## Appendix: Furrow coverage and steady texture during pad break-in

### Model and conventions

A new polyurethane pad of diameter $D=$ 775 mm is conditioned by a disc with $N=$ 200 active diamonds. The swept area is the whole pad, $A=\pi D^2/4$. Each diamond cuts a flat-bottomed furrow of width $b$ at speed $v$ relative to the pad. The furrows fall at random: every point of the pad has the same chance of being passed in a given short time, and passes in separate time intervals are independent.

The texture needs a vertical model as well. Its premises are these.

- The new surface is flat, and the pad is treated as a solid without pores or elastic recovery. The diamonds are the sole cause of wear.
- The tips passing a point lie at heights $r$ above the plane of the deepest tips. For each pass, $r$ is drawn independently and uniformly between $0$ and $S$.
- The plane of the deepest tips descends into the pad at the constant rate $c$. At $t=0$ it lies at depth $S$ below the new surface.
- A passing tip removes all material above its path. If the surface already lies lower, the pass changes nothing.

The height of the pad surface above the current plane of the deepest tips is called $x$. *Texture* means the distribution of $x$ over the pad area, and *steady* means that this distribution no longer depends on time. Area fractions are expected values, which equal the probabilities at a single point.

The assumed parameters are $b=$ 50 µm, $v=$ 1 m/s, $S=$ 30 µm and $c=$ 10 nm/s. All times and heights below are therefore results of the model. Completeness is judged with a tolerance $\varepsilon=$ 0.01.

### A wrong attempt

**The following argument is wrong. Its last step fails, and so does its answer for the break-in time.**

1. In a time $dt$ the diamonds sweep an area $Nbv\,dt$. A given point is therefore passed at the rate
$$\lambda=\frac{Nbv}{A}.$$

2. Let $P_0(t)$ be the probability that a point has not yet been passed. Independence gives $dP_0/dt=-\lambda P_0$ with $P_0(0)=1$, so the never-cut fraction is
$$P_0(t)=e^{-\lambda t}.$$

3. This fraction falls to $\varepsilon$ at
$$t_c=\frac{\ln(1/\varepsilon)}{\lambda}=\frac{A\ln(1/\varepsilon)}{Nbv}.$$

4. At $t_c$ the pad is covered with furrows, apart from the fraction $\varepsilon$. Further furrows replace old furrows by new ones of the same kind, so the texture has reached its steady state. The break-in time is $t_c$.

With the stated parameters, $\lambda=$ 0.0212 s⁻¹, and the wrong answer is a break-in time of 217 s.

### The symptom

The answer contains neither the spread $S$ of the tip heights nor the rate of descent $c$. It should therefore survive the limit $c=0$, in which the disc is held at its starting height.

In that limit a point stands higher than $x$, with $0<x<S$, if no tip with $r\le x$ has passed it. Such tips make up the fraction $x/S$ of all passes, so they arrive at the rate $\lambda x/S$. The area fraction standing higher than $x$ is then
$$Q(x,t)=e^{-\lambda t x/S}\qquad(c=0).$$

At mid-height, $x=S/2$, this fraction is $\sqrt{\varepsilon}=$ 0.10 at $t_c$. At $2t_c$ it is $\varepsilon=$ 0.010. The texture that was declared steady at $t_c$ has changed by the time $2t_c$. For every $x$ between $0$ and $S$ the fraction goes on falling at all finite times, so this limit has no steady texture with a finite spread. The coverage law nevertheless holds in it unchanged.

### The faulty line

Steps 1 to 3 are correct under the stated premises. The fault is in step 4: "Further furrows replace old furrows by new ones of the same kind."

Coverage records whether a point has been passed at least once. The height of the point depends on the deepest cut among all its passes. A later shallow tip leaves an earlier deep furrow in place, whereas a later deep tip erases a shallow one. After the first pass the distribution therefore continues to shift towards deeper cuts. It can become steady once the descent of the disc balances this shift.

### The mended derivation

**The height distribution.** Consider a pass that took place a time $u$ before the present, with its tip at height $r$ above the plane of the deepest tips at that moment. The plane has since descended by $cu$, so the path of that tip now lies at height $r+cu$. The point stands higher than $x$ if no past pass satisfies $r+cu\le x$. For a uniform distribution of $r$, a pass satisfies this condition with probability

$$p(x-cu),\qquad p(w)=\begin{cases}0,&w\le 0\\ w/S,&0<w<S\\ 1,&w\ge S.\end{cases}$$

The passes that satisfy it form a Poisson process with rate $\lambda p(x-cu)$. The new surface now lies at $x=S+ct$. Hence, for $0\le x<S+ct$,

$$Q(x,t)=\exp\!\left[-\lambda\int_0^t p(x-cu)\,du\right],$$

and $Q=0$ for $x\ge S+ct$. For $ct\le S$ the integral has three branches:

$$\int_0^t p(x-cu)\,du=\begin{cases}\dfrac{x^2}{2Sc},&0\le x\le ct\\ \dfrac{xt-ct^2/2}{S},&ct\le x\le S\\ t-\dfrac{(S+ct-x)^2}{2Sc},&S\le x<S+ct.\end{cases}$$

As $x$ approaches $S+ct$ from below, the third branch gives $Q\to e^{-\lambda t}$. This is the never-cut fraction of step 2, so the coverage law is contained in the full distribution.

**The steady part.** The first branch does not contain $t$. More generally, for any $x\le ct$ the integrand vanishes for $u>x/c$, and extending the integral to earlier times adds nothing. The distribution has thus already reached its steady form $Q_\infty$ at all heights up to $ct$. With the length $a=\sqrt{Sc/\lambda}$ the steady form is

$$Q_\infty(x)=\begin{cases}e^{-x^2/(2a^2)},&0\le x\le S\\ e^{-\lambda(x-S/2)/c},&x\ge S.\end{cases}$$

The height $x=ct$ is that of the plane in which the deepest tips started. The area still standing above this starting plane is the fraction

$$\phi(t)=Q(ct,t)=\begin{cases}e^{-\lambda ct^2/(2S)},&ct\le S\\ e^{-\lambda(t-S/(2c))},&ct\ge S.\end{cases}$$

Both $Q$ and $Q_\infty$ decrease with $x$ or stay constant, and they agree at $x=ct$. Above that height both lie between $0$ and $\phi$. The two distributions therefore differ by at most $\phi(t)$ at any height.

The plot below shows $Q$ at the coverage time $t_c$ and at $2t_c$ together with the steady form $Q_\infty$, for $D=$ 775 mm, $N=$ 200, $b=$ 50 µm, $v=$ 1 m/s, $S=$ 30 µm and $c=$ 10 nm/s. Each of the two earlier distributions follows $Q_\infty$ up to its own height $x=ct$, marked by a vertical line, and lies above it from there on. At $t_c$ they part at 2.17 µm, so most of the height range is still far from steady.

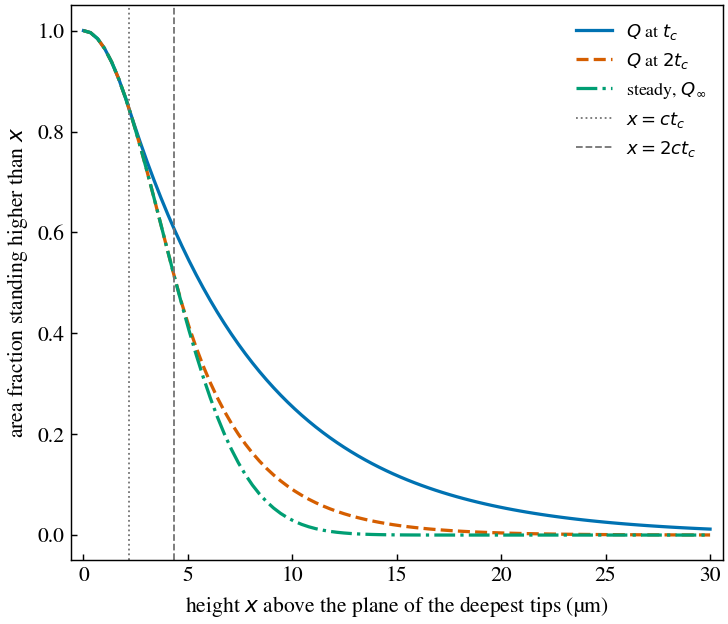

**The break-in time.** The texture is counted as steady when $\phi(t_s)=\varepsilon$, which guarantees agreement with $Q_\infty$ to within $\varepsilon$ at every height. Let $T=S/c$ be the time in which the disc descends by the full spread of the tip heights. Solving for $t_s$ gives

$$t_s=\begin{cases}\sqrt{2T\,t_c},&T\ge 2t_c\\ t_c+T/2,&T\le 2t_c.\end{cases}$$

In the first case $t_s\ge 2t_c$. In the second, $t_s$ exceeds $t_c$ by $T/2$. The two times coincide in the limit $T/t_c\to0$, where the spread of the tip heights plays no part.

### Size of the error

For the 775 mm pad with 200 active diamonds, $T=$ 3000 s exceeds $2t_c$, so the first case applies:

$$t_s=\sqrt{2T\,t_c},\qquad \frac{t_s}{t_c}=\sqrt{\frac{2T}{t_c}}.$$

The break-in time by the stated criterion is 1140 s, against 217 s in the wrong attempt. The correct time is longer by a factor of 5.26. Stopping at $t_c$ omits 81.0 percent of the required conditioning time.

The texture itself shows the same error without use of the criterion. Its mean height and rms roughness follow from

$$\bar x=\int_0^\infty Q\,dx,\qquad \sigma^2=2\int_0^\infty xQ\,dx-\bar x^2.$$

For $ct\le S$ the three branches give the mean

$$\bar x(t)=\int_0^{ct}\!\left(e^{-y^2/(2a^2)}+e^{-\lambda t+y^2/(2a^2)}\right)dy+\frac{S}{\lambda t}\left(e^{-\lambda ct^2/(2S)}-e^{-\lambda t+\lambda ct^2/(2S)}\right).$$

In the steady state the two integrals become

$$\bar x_\infty=a\sqrt{\frac{\pi}{2}}\;\mathrm{erf}\!\left(\frac{S}{a\sqrt2}\right)+\frac{c}{\lambda}\,e^{-S^2/(2a^2)},$$

$$\sigma_\infty^2=2a^2+\frac{2c^2}{\lambda^2}\,e^{-S^2/(2a^2)}-\bar x_\infty^2.$$

| Time | Never-cut fraction $e^{-\lambda t}$ | Fraction $\phi$ above starting plane | Mean height $\bar x$ (µm) | Rms roughness $\sigma$ (µm) |
|---|---|---|---|---|
| $t_c$ | 0.0100 | 0.846 | 7.52 | 6.28 |
| $2t_c$ | 1.00 × 10⁻⁴ | 0.513 | 5.22 | 3.46 |
| $t_s$ | 3.08 × 10⁻¹¹ | 0.0100 | 4.72 | 2.47 |
| steady | zero | zero | 4.71 | 2.46 |

At $t_c$ the rms roughness is 2.55 times its steady value, although the never-cut fraction has fallen to $\varepsilon$. The roughness changes between $t_c$ and $2t_c$, so the departure from the steady state is a change in the shape of the distribution as well as a shift of its mean.

The two times also respond differently to the number of diamonds. At fixed $b$, $v$, $A$, $S$ and $c$, and as long as $T\ge 2t_c$, the coverage time varies as $1/N$ and the break-in time as $1/\sqrt N$. Four times as many active diamonds cut $t_c$ to a quarter but $t_s$ to a half. The factor by which the wrong attempt underestimates the break-in time then doubles.